A molecule absorbs light in one broad, smooth band. Two explanations of its shape compete. In the first, the nuclei stand still during the transition, so the band simply maps the energy gap over their starting positions. In the second, nuclear motion during the transition also shapes the band.

The figure shows both for a model molecule with one vibration, parabolic potential curves (the upper one softer), a constant transition dipole and Gaussian broadening. $E_v$ is the gap at the minimum of the lower curve.

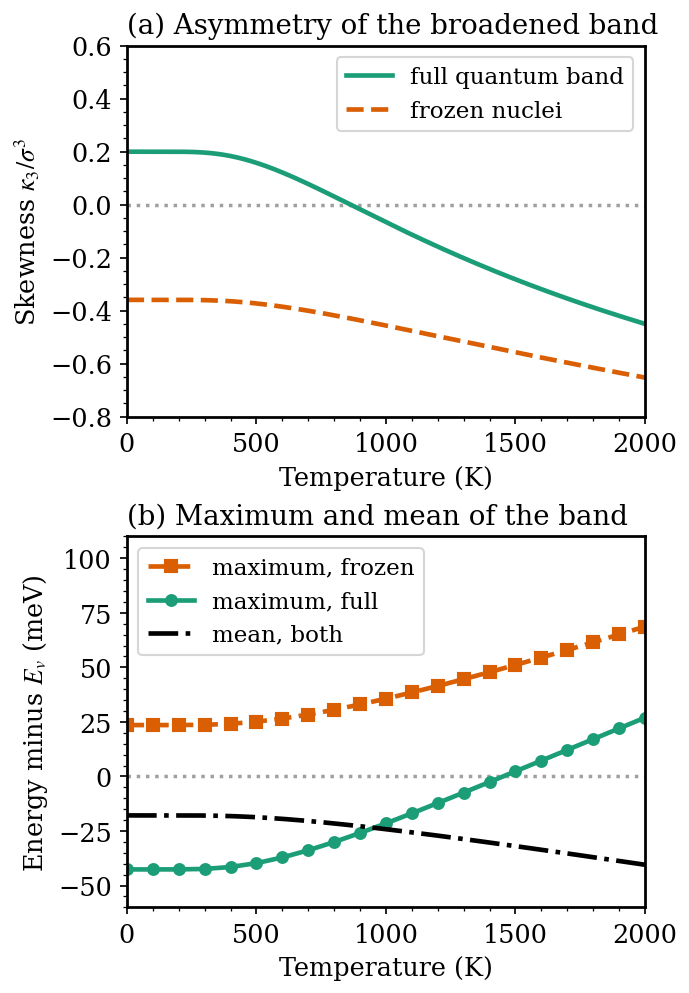

You can record the whole band, divided by photon energy, at chosen temperatures. $E_v$ is unknown. The molecule's vibrational frequencies and the displacement between its curves are close to the model's, but not known accurately enough to predict exact shifts, so the verdict must rest on a **sign**, not a size. Which test do you plan?

**A.** The direction in which the mean moves between 300 K and 1500 K.

**B.** The direction in which the maximum moves between 300 K and 1500 K.

**C.** Whether the maximum lies above or below the mean at 300 K.

**D.** The sign of the skewness at 1500 K.

**Answer: C**

At 300 K in panel (b), compare each set of markers with the dash-dotted line. The two explanations put the maximum on opposite sides of the mean, by roughly 42 meV in one case and 24 meV in the other. Since both energies come from the same spectrum, $E_v$ drops out.

The reason is a competition in the third central moment $\kappa_3$. The softer upper curve gives the band a tail to low energy. Nuclear kinetic energy adds a positive contribution to $\kappa_3$, which the frozen picture lacks. Which one wins depends on the two frequencies, the displacement and the temperature. For a molecule close to the model, the positive contribution wins in the cold band.

That leaves the temperature to choose: find where the teal markers cross the dash-dotted line, and stay well below it.

**Why the others fail**

- **A:** One line serves both explanations. The kinetic energy is the same operator in both electronic states, so it cancels from the mean. Even a perfect measurement of the mean could not decide.
- **B:** Both maxima move up. The rises differ, about 45 meV against 27 meV, but using that difference would require well-known parameters.
- **D:** Skewness is the right quantity at the wrong temperature. At 1500 K both curves in panel (a) lie below zero. The quantum contribution to $\kappa_3$ has not died out; it even grows slightly on heating. But the negative contribution from the softer upper curve grows much faster and overtakes it. Measured at 300 K, the sign of the skewness would decide as well as C does.